## Sharp self-similar front for concentration-enhanced diffusion in silica

### Model, conventions and result

A heavily arsenic-doped glass lies against an undoped deposited oxide that occupies $x>0$. The model rests on four premises.

- The glass holds the arsenic concentration on the oxide side of the interface at a fixed value $C_s$ for $t>0$.
- The oxide contains no arsenic at $t=0$.
- Arsenic moves by Fick's law, with flux $J=-D\,\partial C/\partial x$, and it is neither trapped nor lost.
- The diffusivity is $D=D_0(C/C_s)^n$ with constants $D_0>0$ and $n>0$.

With $u=C/C_s$ the problem is

$$
\frac{\partial u}{\partial t}=D_0\frac{\partial}{\partial x}\left(u^n\frac{\partial u}{\partial x}\right),\qquad u(0,t)=1,\qquad u(x,0)=0 .
$$

**Result.** The profile is positive for $0\le x<s(t)$ and zero for $x\ge s(t)$, where

$$
s(t)=a_n\sqrt{D_0t},
$$

with a finite constant $a_n$ that depends on $n$ alone. At the front,

$$
\lim_{x\to s^-}\frac{(C/C_s)^n}{s-x}=\frac{n}{D_0}\frac{ds}{dt}.
$$

For $n=1$ the constant is $a_1=$ 1.616.

**Meaning of a solution.** Because $D$ vanishes with $C$, the slope of $C$ may be discontinuous or unbounded at the front. The equation is therefore read as a balance of atoms. Let $K(u)=u^{n+1}/(n+1)$, so that $J=-C_sD_0K_x$. A solution is a bounded $u\ge0$, with $u$ and $K_x$ square-integrable over $x>0$, $0<t<T$, and with $u=1$ at $x=0$, that satisfies

$$
\int_0^T\!\!\int_0^\infty\left(u\,\psi_t-D_0K_x\psi_x\right)dx\,dt=0
$$

for every test function $\psi$ that vanishes at $x=0$ and at $t=T$ and has square-integrable first derivatives. A continuous profile that obeys the differential equation on both sides of a front, and whose flux is continuous there, satisfies this balance.

**Uniqueness.** Let $u_1,u_2$ be two solutions and $w=K(u_1)-K(u_2)$. Subtract their balances and choose $\psi=\int_t^T w\,d\tau$, which vanishes at $x=0$ and at $t=T$. Since $\psi_t=-w$,

$$
\int_0^T\!\!\int_0^\infty (u_1-u_2)\,w\,dx\,dt+\frac{D_0}{2}\int_0^\infty\left(\int_0^T w_x\,dt\right)^2dx=0 .
$$

$K$ is increasing, so neither term is negative. Both vanish, and $u_1=u_2$. It therefore suffices to construct one solution. Each derivation below does so in its own way.

### First derivation: the differential equation, solved from the front

**Similarity equation.** Put $\eta=x/\sqrt{D_0t}$ and seek $u=u(\eta)$. Then $\partial_tu=-(\eta/2t)\,u'$, and the diffusion equation becomes

$$
(u^nu')'+\frac{\eta}{2}u'=0 .
$$

The variable $v=u^n$ is better suited to the front. From $u'=\frac1n v^{1/n-1}v'$ follows $u^nu'=\frac1n v^{1/n}v'$. Substitution and multiplication by $n\,v^{1-1/n}$ give

$$
v\,v''+\frac{(v')^2}{n}+\frac{\eta}{2}v'=0 .
$$

**Removing the unknown front position.** Suppose that the front lies at $\eta=a$, and write

$$
v=a^2g(z),\qquad z=1-\frac{\eta}{a}.
$$

Here $v'=-a\,g'$ and $v''=g''$, where the primes on $g$ mean $d/dz$. The constant $a$ cancels:

$$
g\,g''+\frac{(g')^2}{n}=\frac{1-z}{2}\,g',\qquad g(0)=0 .
$$

At $z=0$ a smooth solution with nonzero slope must have $g'(0)=n/2$.

**Existence at the front.** Let $g=zq$ and $p=g'$. The equation is equivalent to

$$
zq'=p-q,\qquad zp'=\frac{p}{q}\left(\frac{1-z}{2}-\frac pn\right).
$$

The right-hand sides are analytic near $z=0$, $q=p=n/2$, and vanish at that point. Their derivative matrix with respect to $(q,p)$ there is

$$
\begin{pmatrix}-1&1\\0&-1/n\end{pmatrix},
$$

with eigenvalues $-1$ and $-1/n$. The Briot–Bouquet theorem gives a unique analytic solution through such a point if no eigenvalue is a positive integer. This condition is met. Comparing the terms of first order in $z$ gives the next coefficient:

$$
g=\frac n2z-\frac{n}{4(n+1)}z^2+\dots
$$

**Continuation to the surface.** For $z>0$,

$$
p'=\frac pg\left(\frac{1-z}{2}-\frac pn\right).
$$

As long as $g>0$, this has the form $p'=(\text{continuous function})\times p$, so $p$ cannot reach zero. Hence $g$ increases and stays positive. The series shows that $p<n/2$ just behind the front. If $p$ returned to $n/2$ from below, its derivative there would have to be nonnegative, whereas the equation gives $p'=-nz/(4g)<0$. Thus $0<p<n/2$, and the solution continues to $z=1$ with $0<g(1)<n/2$.

The surface condition $v=1$ at $\eta=0$ now reads $a^2g(1)=1$, so

$$
a_n=\frac{1}{\sqrt{g(1)}}>\sqrt{\frac2n}.
$$

This is finite. Set $u=0$ for $\eta\ge a_n$. The flux is proportional to $v^{1/n}v'$, which tends to zero at the front, so it is continuous there. The profile is bounded and has finite extent. Its flux is $t^{-1/2}$ times a bounded function of $\eta$ on an interval of length proportional to $\sqrt t$, hence square-integrable. The construction is the required solution.

**Front law.** The first term of $g$ gives, as $x\to s^-$,

$$
u^n\sim\frac{n a_n^2}{2}\left(1-\frac xs\right).
$$

Since $ds/dt=\frac{a_n}{2}\sqrt{D_0/t}$, the right-hand side equals $n(ds/dt)(s-x)/D_0$, as stated.

**The constant for $n=1$.** The equation is now $(g^2)''=(1-z)g'$. With $g=\sum_{k\ge1}c_kz^k$ and $c_1=1/2$, the coefficient of $z^{k-1}$ yields, for $k\ge2$,

$$
k^2c_k=-(k-1)c_{k-1}-k(k+1)\sum_{i=2}^{k-1}c_ic_{k+1-i}.
$$

Thus $c_2=-1/8$, $c_3=$ 0.00694 and $c_4=$ 8.68 × 10⁻⁴. To bound the rest, separate the two terms with $c_2$. For $k\ge5$,

$$
c_k=\frac{k^2-3k+4}{4k^2}c_{k-1}-\left(1+\frac1k\right)\sum_{i=3}^{k-2}c_ic_{k+1-i}.
$$

The first factor lies between 0 and $1/4$. The claim is

$$
|c_k|\le\frac{(3/5)^k}{3k^2}\qquad(k\ge3).
$$

For $k=3$ and $k=4$ the right-hand side is 0.00800 and 0.00270, so the claim holds. For $k\ge5$ use induction. Relative to the claimed bound, the first term contributes at most $\frac5{12}\left(\frac{k}{k-1}\right)^2<\frac23$. For the sum, put $j=k+1-i$ and use

$$
\frac1{i^2j^2}=\frac{1}{(k+1)^2}\left(\frac1i+\frac1j\right)^2\le\frac{2}{(k+1)^2}\left(\frac1{i^2}+\frac1{j^2}\right).
$$

Also $\sum_{i\ge3}i^{-2}<\sum_{i\ge3}(i^2-\frac14)^{-1}=\frac25$, by telescoping. The sum therefore contributes less than $\frac15\cdot4\cdot\frac25<\frac13$. The total is below 1, which proves the claim.

The series thus converges at $z=1$. Eight terms give $g(1)=$ 0.382869, and the bound limits the remainder to 1.0 × 10⁻⁴. Hence

$$
a_1=\frac1{\sqrt{g(1)}}
$$

lies between 1.6159 and 1.6163, which gives 1.616 to four figures.

### Second derivation: moving concentration planes and a minimum principle

**Balance beyond a plane.** Follow the plane $x=X(u,t)$ on which the concentration is $uC_s$, with $0<u\le1$, for a profile that decreases with depth. The number of atoms per area beyond this plane is

$$
N(u,t)=C_s\int_0^u\left[X(w,t)-X(u,t)\right]dw .
$$

It grows by the flux $J$ through the plane and falls because the plane itself advances:

$$
\left(\frac{\partial N}{\partial t}\right)_u=J-uC_s\frac{\partial X}{\partial t}.
$$

Differentiating the integral and comparing gives

$$
J(u,t)=C_s\int_0^u\frac{\partial X(w,t)}{\partial t}\,dw .
$$

Fick's law on the same plane is $J\,\partial X/\partial u=-D_0C_su^n$. Seek planes that move as $X=\varphi(u)\sqrt{D_0t}$ and define

$$
F(u)=\frac12\int_0^u\varphi(w)\,dw .
$$

Then $J=C_s\sqrt{D_0/t}\;F(u)$ and $\varphi=2F'$, and Fick's law becomes

$$
F\,F''=-\frac{u^n}{2},\qquad F(0)=0,\qquad F'(1)=0 .
$$

The last condition places the plane $u=1$ at the interface. Depth has disappeared from the problem: the unknown is the scaled flux as a function of concentration.

**Existence by minimisation.** Consider

$$
\mathcal J[F]=\int_0^1\left[(F')^2-u^n\ln F\right]du
$$

over functions $F\ge0$ with $F(0)=0$ and $E=\int_0^1(F')^2du<\infty$. It is finite for $F=u$. The Cauchy–Schwarz inequality gives $F\le\sqrt E$, hence

$$
\mathcal J\ge E-\frac{\ln E}{2(n+1)} .
$$

So $\mathcal J$ is bounded below, and $E$ stays bounded along a minimising sequence. A subsequence has $F'$ converging weakly and $F$ converging uniformly. The first term of $\mathcal J$ is lower semicontinuous under weak convergence. The second is so by Fatou's lemma, because $\ln F$ is bounded above. A minimiser therefore exists.

Compare the minimiser $F$ with $F+\epsilon h$, where $\epsilon>0$, $h\ge0$ is smooth and $h(0)=0$. As $\epsilon\to0$,

$$
2\int_0^1F'h'\,du\ge\int_0^1\frac{u^nh}{F}\,du\ge0 .
$$

This makes $F$ concave and nondecreasing. Since $\mathcal J$ is finite, $F$ is not identically zero, and concavity gives $F(u)\ge F(1)\,u>0$ for $u>0$. Now $h$ may have either sign if it vanishes near $u=0$, and the inequality becomes an equality. Integration by parts yields $2F''=-u^n/F$ and $F'(1)=0$, which is the required problem.

The functional is strictly convex, since $(F')^2$ and $-\ln F$ are convex and $F(0)$ is fixed. Hence the minimiser is unique, and every positive solution of the boundary problem with finite $F'(0)$ coincides with it.

**Finite depth.** The scaled depth at vanishing concentration is

$$
a_n=\varphi(0)=2F'(0)=\int_0^1\frac{u^n}{F}\,du\le\frac1{F(1)}\int_0^1u^{n-1}du=\frac{1}{nF(1)} .
$$

This is finite for every $n>0$. Since $\varphi'=-u^n/F<0$, the depth decreases from $a_n$ at $u=0$ to zero at $u=1$, so the planes form a single-valued profile. Its flux tends to zero at the front because $F(0)=0$. With $u=0$ beyond the front, the profile satisfies the balance of atoms. Its flux is again $t^{-1/2}$ times a bounded function on an interval proportional to $\sqrt t$, so it is the unique solution.

**Front law.** Near $u=0$, $F\sim a_nu/2$, and so $\varphi'\sim-2u^{n-1}/a_n$. Integration gives

$$
a_n-\varphi(u)\sim\frac{2u^n}{n a_n},\qquad\text{hence}\qquad u^n\sim\frac{n a_n}{2}\,\frac{s-x}{\sqrt{D_0t}}=\frac{n}{D_0}\frac{ds}{dt}(s-x).
$$

**The constant for $n=1$.** Let $\Phi(y)$ satisfy $\Phi\Phi''=-y/2$ with $\Phi(0)=0$ and $\Phi'(0)=1$, and let $U$ be the first zero of $\Phi'$. Then

$$
F(u)=U^{-3/2}\,\Phi(Uu)
$$

solves the boundary problem and is the minimiser. Its initial slope is $U^{-1/2}$, so $a_1=2/\sqrt U$.

Write $\Phi=y-\sum_{k\ge2}b_ky^k$ and $d_k=k(k-1)b_k$. The equation gives $d_2=1/2$ and, for $k\ge3$,

$$
d_k=\sum_{i=2}^{k-1}\frac{d_i\,d_{k+1-i}}{i(i-1)} .
$$

All $d_k$ are positive. Since $\sum_{i=2}^{k-1}\frac1{i(i-1)}<1$, induction gives $d_k\le2^{-(k-1)}$. The series therefore converges for $0\le y<2$. Its first three terms already make $\Phi'\le1-\frac y2-\frac{y^2}{16}$, so $U$ exists and is less than 2.

Let $\Phi_{12}$ be the sum through $y^{12}$. The omitted terms are negative, and their sizes add up to at most

$$
r(y)=\frac{y\,(y/2)^{12}}{12\cdot13\,(1-y/2)} .
$$

Two evaluations enclose $a_1$.

- At $y=4/A^2$ with $A=$ 1.6155, $\Phi_{12}'=$ −9.1 × 10⁻⁴. As $\Phi'\le\Phi'_{12}<0$ there, $U<y$ and $a_1>A$.
- At $y=4/B^2$ with $B=$ 1.6165, $\int_0^y\frac{w\,dw}{2[\Phi_{12}(w)-r(w)]}=$ 0.99951. The bracket is positive on the interval and does not exceed $\Phi$. Since $\Phi'(y)=1-\int_0^y\frac{w\,dw}{2\Phi(w)}$, it follows that $\Phi'(y)>0$, so $U>y$ and $a_1<B$.

The second derivation thus also gives 1.616 to four figures.

### Consequence for an oxide of finite thickness

Take $n=1$ with the assumed values $D_0=$ 10⁻¹⁵ cm²/s and $C_s=$ 10²¹ cm⁻³. After 1800 s the front in this model lies at

$$
s=a_1\sqrt{D_0t},
$$

which is 21.7 nm. The front law sets the limiting slope of $C/C_s$ there to a magnitude of 0.0602 per nm. The arsenic dose in the oxide is the time integral of the surface flux, $2F(1)C_s\sqrt{D_0t}$. With $F(1)=$ 0.444 it amounts to 1.19 × 10¹⁵ cm⁻².

Depth $x$ runs from the interface to beyond the front, while $n=1$, $t=$ 1800 s and $D_0=$ 10⁻¹⁵ cm²/s are held fixed. The full profile of $C/C_s$ falls to zero at the front with a finite slope, and there it touches the straight line given by the front law. Towards the interface the line rises above the profile and reaches 1.31 at $x=0$, where the profile has the value 1.

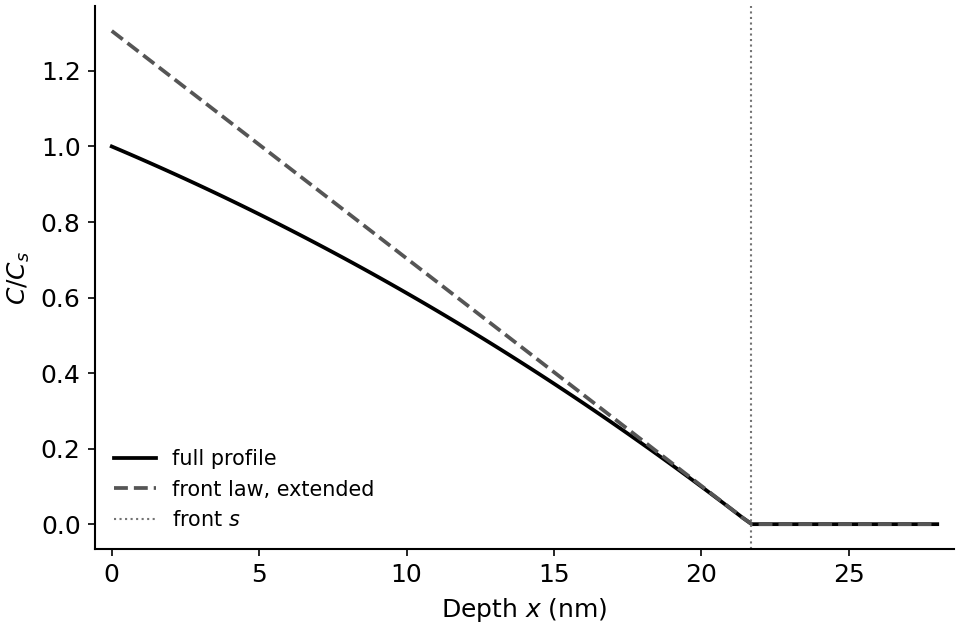

Let the oxide be 50 nm thick. Until the front arrives, concentration and flux both vanish at its far side, so the half-space solution also solves the finite problem. The arrival time is

$$
t_b=\frac{L^2}{a_1^2D_0},
$$

or 9570 s for the assumed $D_0$. Doubling the thickness multiplies this time by four.

### What each route assumes

Both routes use the four premises of the model, the reading of the equation as a balance of atoms, and the uniqueness proof.

**The first derivation** starts from the similarity form of the differential equation and posits a front at which $u^n$ is analytic with nonzero slope. The Briot–Bouquet theorem supplies the local solution, and continuation to the surface fixes $a_n$. Uniqueness then justifies the posited form.

**The second derivation** starts from the balance beyond planes of constant concentration and posits a profile that decreases with depth and planes that move as $\sqrt t$. It does not posit a finite front: the bound on $F'(0)$ proves it. Existence rests on the minimum principle, with weak compactness and Fatou's lemma. Uniqueness of the diffusion problem again justifies the posited form.